\section*{Al$_2$O$_3$/HfO$_2$ on InGaAs: how the breakdown distribution answers to one change}

\subsection*{Question}

My model stack has an Al$_2$O$_3$ interlayer on InGaAs and a HfO$_2$ layer above it. The two oxides generate defects with different time exponents. Starting from one reference stack, I make each of these changes alone:
\begin{enumerate}
\item one more cell of HfO$_2$ thickness;
\item one more cell of Al$_2$O$_3$ thickness;
\item a gate area larger by a factor $k=$ 10;
\item an interlayer time scale $T_1$ shorter by the same factor $k$;
\item an interlayer time exponent lowered from $a_1$ to $a_1'$ at fixed $T_1$.
\end{enumerate}
In which direction, and by how much, do the Weibull slope and the failure times move?

In changes 1 and 2 I readjust the gate voltage so that the field in each layer stays the same, and I keep the temperature. I take $T_i$ and $a_i$ to depend on these local conditions and not on layer thickness.

\subsection*{Model and slope}

I divide the gate area $A$ into $N=A/d^2$ vertical columns of cell edge $d$. Each column has $n_1$ interlayer cells and $n_2$ high-k cells. Index 1 means Al$_2$O$_3$ and index 2 means HfO$_2$. A cell is occupied at stress time $t$ with probability
\begin{equation}
p_i(t)=\left(\frac{t}{T_i}\right)^{a_i},\qquad p_i\ll 1 .
\end{equation}
Cells fill independently, and defects stay once generated. The stack breaks down when the first column has all its cells occupied. One given column is full with probability $q=p_1^{n_1}p_2^{n_2}$, so the failed fraction is
\begin{equation}
F=1-(1-q)^N .
\end{equation}
Hence $-\ln(1-F)=-N\ln(1-q)$. I write the logarithm as an integral,
\begin{equation}
-\ln(1-q)=\int_0^q\frac{dx}{1-x},
\end{equation}
whose integrand lies between $1$ and $1/(1-q)$. The result therefore lies between $q$ and $q/(1-q)$. For $q\ll1$ I replace it by $q$ and obtain
\begin{equation}
F=1-e^{-H},\qquad
H(t)=N\left(\frac{t}{T_1}\right)^{a_1n_1}\left(\frac{t}{T_2}\right)^{a_2n_2}.
\end{equation}
The Weibull slope is the derivative of $\ln[-\ln(1-F)]=\ln H$ with respect to $\ln t$:
\begin{equation}
\beta=a_1n_1+a_2n_2 .
\end{equation}
The Weibull time $\eta$ follows from $H(\eta)=1$, and the time to a chosen failed fraction $F$ from $H(t_F)=-\ln(1-F)$:
\begin{equation}
\eta=T_1\left(\frac{T_2}{T_1}\right)^{a_2n_2/\beta}N^{-1/\beta},
\qquad
t_F=\eta\,[-\ln(1-F)]^{1/\beta}.
\end{equation}

\subsection*{One rule for all five changes}

Suppose a change multiplies $H$ at the old failure time $t_F$ by a factor $c$ and gives a new slope $\beta'$. The same failed fraction requires the same $H$ as before. Since the new $H$ grows as $t^{\beta'}$, the new failure time $t_F'$ satisfies $c\,(t_F'/t_F)^{\beta'}=1$, or
\begin{equation}
\frac{t_F'}{t_F}=c^{-1/\beta'} .
\end{equation}
With $c<1$ the stack lives longer; with $c>1$ it fails sooner. The rule also holds for $\eta$, with $c$ taken at $\eta$.

\subsection*{Prediction by reasoning}

\textbf{Changes 1 and 2.} An added cell must also be occupied, so $c=p_2(t_F)$ for HfO$_2$ and $c=p_1(t_F)$ for Al$_2$O$_3$. Both are below one, and the failure time rises. The slope rises by $a_2$ or by $a_1$ respectively. At a smaller failed fraction $t_F$ is earlier and the occupation is lower, so the gain in time is larger for early failures.

\textbf{Change 3.} More columns give $c=k$ and leave the slope alone. Every failure time drops by the factor $k^{1/\beta}$. On a plot of $\ln H$ against $\ln t$ the line shifts without turning.

\textbf{Change 4.} Faster filling of the interlayer gives $c=k^{a_1n_1}$, again at unchanged slope. Failure times drop by $k^{a_1n_1/\beta}$. This is less than $k$, because the HfO$_2$ cells, whose time scale has not changed, still have to fill.

\textbf{Change 5.} The slope changes by $n_1(a_1'-a_1)$, which is negative. The factor is
\begin{equation}
c=\left(\frac{t_F}{T_1}\right)^{n_1(a_1'-a_1)} .
\end{equation}
Since $t_F<T_1$ and the exponent is negative, $c>1$ and the stack fails sooner. The earlier the failure, the larger $c$ is, so the low end of the distribution loses most.

\subsection*{Reference stack in numbers}

The gate area is 100 $\mu$m$^2$. I assume a cell edge of 0.5 nm, $n_1=$ 2 and $n_2=$ 4, which makes the layers 1 nm and 2 nm thick. The assumed exponents are $a_1=$ 0.7 and $a_2=$ 0.4; the assumed time scales under stress are $T_1=$ 100000 s and $T_2=$ 1000000 s. For change 5 I assume $a_1'=$ 0.5. All results below belong to this model stack.

There are 400 million columns, and the slope is $\beta=$ 3. The Weibull time is $\eta=$ 463 s. For early failures I take $F=$ 0.01\,\%, which is reached at $t_F=$ 21.5 s.

\subsection*{Calculation}

I work out change 1 in full. At $\eta$ a HfO$_2$ cell is occupied with probability $p_2=$ 0.0464, and the new slope is $\beta'=\beta+a_2=$ 3.40. The rule gives
\begin{equation}
\frac{\eta'}{\eta}=p_2(\eta)^{-1/(\beta+a_2)}=2.47 .
\end{equation}
At the early failure time the occupation is $p_2(t_F)=$ 0.0136, and the same formula gives a gain of 3.54. The other changes follow in the same way:

\begin{center}
\begin{tabular}{lccc}
Change & $\beta'$ & $\eta'/\eta$ & $t_F'/t_F$ \\
\hline
1. HfO$_2$ cell added & 3.40 & 2.47 & 3.54 \\
2. Al$_2$O$_3$ cell added & 3.70 & 2.76 & 4.94 \\
3. area times $k$ & 3 & 0.464 & 0.464 \\
4. $T_1$ divided by $k$ & 3 & 0.341 & 0.341 \\
5. $a_1$ lowered to $a_1'$ & 2.60 & 0.437 & 0.273 \\
\end{tabular}
\end{center}

I check the premises at the Weibull time of the reference stack and of each changed stack. The largest cell occupation is 0.0697, below one tenth. At $\eta$ the condition $Nq=1$ gives $q=1/N$, so replacing $-\ln(1-q)$ by $q$ alters $H$ by a relative amount of at most $1/(N-1)$. For the reference area this is 2.50 parts per billion, and for the larger area it is smaller still. At earlier times both $p_i$ and $q$ are lower.

\subsection*{Answer}

Added thickness steepens the distribution and delays failure. In this model an Al$_2$O$_3$ cell does more than a HfO$_2$ cell, both for the slope and for the two failure times in the table. A larger area or a shorter $T_1$ brings failure forward at constant slope. A lower $a_1$ brings failure forward and flattens the distribution, so early failures suffer more than the Weibull time.

Stress time $t$ is the horizontal axis of the plot of $\ln H$ for the reference stack and for each change made alone; $d=$ 0.5 nm, $a_2=$ 0.4 and $T_2=$ 1000000 s are the same for all lines, and the other parameters keep their reference values unless the change names them. The lines for added cells are steeper and lie to the right of the reference, those for changes 3 and 4 are parallel to it on the left, and the one for change 5 is flatter and also on the left. The horizontal lines mark the Weibull time, where $H=1$, and the early failures at $F=$ 0.01\,\%.

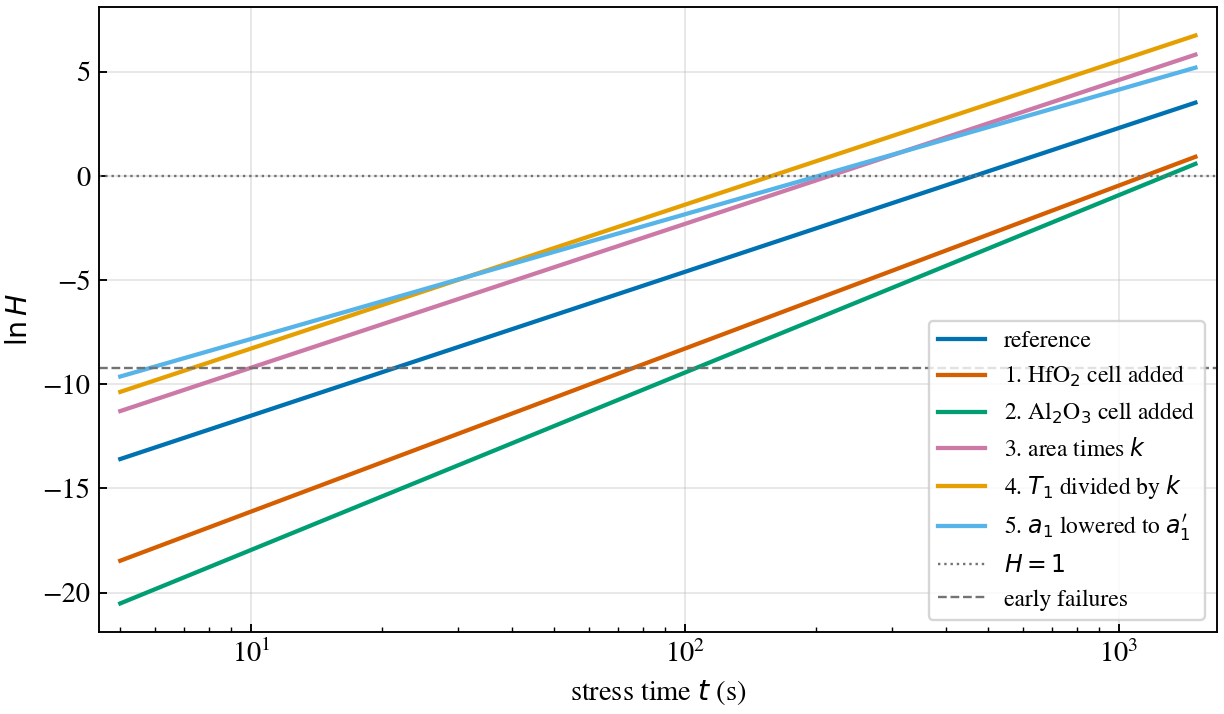

The slope of one stack fixes the sum $a_1n_1+a_2n_2$ but not its two parts. If I divided $\beta$ by the total number of cells, I would get a mean exponent of 0.500. Using it to predict the slope change for an added cell would be too high for HfO$_2$ and too low for Al$_2$O$_3$. Changes 1 and 2 separate the parts: their slope increments are $a_2$ and $a_1$.